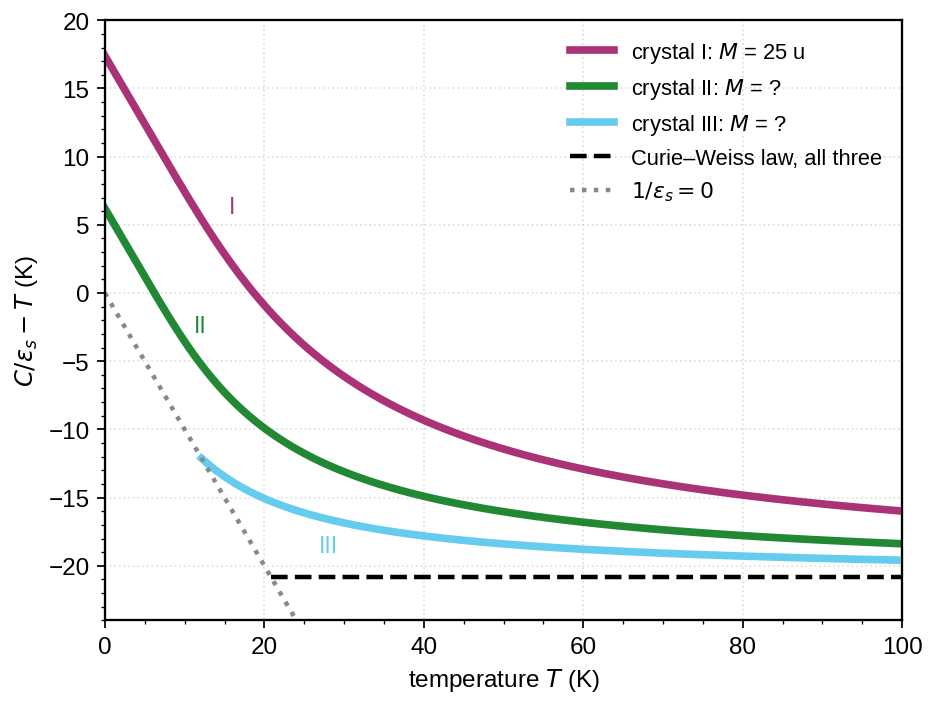

**Task.** Three model crystals have the same spring constants, charges and couplings between cells. They differ only in $M$, the mass that oscillates in each unit cell. Crystal I has $M = 25$ u. Find $M$ for crystals II and III.

The plotted quantity comes from the static permittivity $\varepsilon_s$ of the polar displacement and the Curie constant $C$, which all three share. The calculation is a mean-field one in which every cell vibrates at a single local frequency $\omega_0=\sqrt{\kappa/M}$, with $\kappa$ the cell's stiffness.

**Line of reasoning**

1. *Find what depends on mass.* In classical statistics, mass drops out of a static response, so one dashed line serves all three crystals. The height of a curve above that line is therefore purely quantum. It is the excess $T_q-T$, where
$$T_q=\frac{T_1}{2}\coth\frac{T_1}{2T},\qquad T_1=\frac{\hbar\omega_0}{k_B}\propto\frac{1}{\sqrt M}.$$
$T_q$ is the temperature at which a classical cell would fluctuate as widely as the quantum one does.

2. *Measure at the right edge.* When $T$ is well above $T_1/2$, the excess is close to $T_1^2/12T$, so at a fixed temperature it is proportional to $1/M$. At 100 K, curve I lies about 4.8 K above the dashed line. Measure the other two heights there: each step down, from I to II and from II to III, halves the height. Each step therefore doubles the mass.

3. *Check at the left edge.* At $T=0$ the excess is $T_1/2$, which scales as $1/\sqrt M$. Extend the dashed line to the axis and measure the heights of I and II above it. Their ratio is about 0.71, and $0.71^2\approx0.5$: again a factor of two in mass.

4. *Explain the missing end of III.* The height of a curve above the dotted line is $C/\varepsilon_s$. If III continued to $T=0$, four times the mass of I would give it half of I's excess, about 19 K. The dashed line lies at $-20.8$ K, so the curve would arrive near $-2$ K, below the dotted line, with a negative $C/\varepsilon_s$. The unpolarized state would be unstable there. The curve has to stop where it meets the dotted line, and below that temperature the crystal is ferroelectric.

**Answer.** Crystal II has $M\approx50$ u and crystal III has $M\approx100$ u.

The two points where lines meet the dotted one show what the mass has done. The dashed line meets it at the classical transition temperature, and curve III meets it at its own. Zero-point motion has lowered the transition of III by the horizontal distance between them; in the lighter crystals I and II it has removed the transition altogether.